# Ten times the lifetime shifts the curve sideways

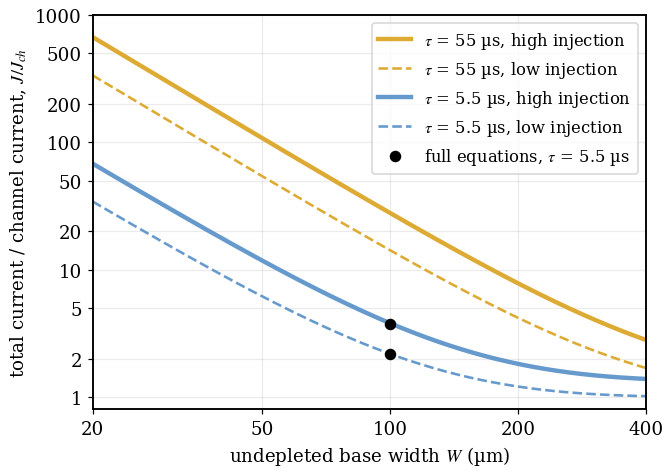

You read the gap between blue and yellow as "ten times the carrier lifetime $\tau$, ten times the current ratio". That holds at the left edge. At 400 µm, though, the solid yellow curve is only about twice as high as the solid blue one.

Measure the gap horizontally instead. At height 5, the solid curves sit near 80 and 260 µm, a factor of about 3.2, or $\sqrt{10}$. You'll find the same shift at any other height they share, and between the dashed curves too.

In this one-dimensional transistor (IGBT) model with an ideal emitter, the channel supplies one electron for each hole that recombines in the base. The fraction lost depends on the width $W$ only through $W/L$, where $L=\sqrt{D\tau}$ is the diffusion length and $D$ the diffusivity. In a thin base the ratio goes as $\tau/W^2$, hence your factor of ten. In a wide one most holes already recombine, and the curve flattens.

## A lifetime that isn't drawn

Take $\tau=22$ µs, $W=200$ µm, high injection. Four times the blue lifetime doubles $L$, so halve the width and read solid blue at 100 µm, by the upper black dot. Quadrupling the blue value at 200 µm would give about 7, far too high.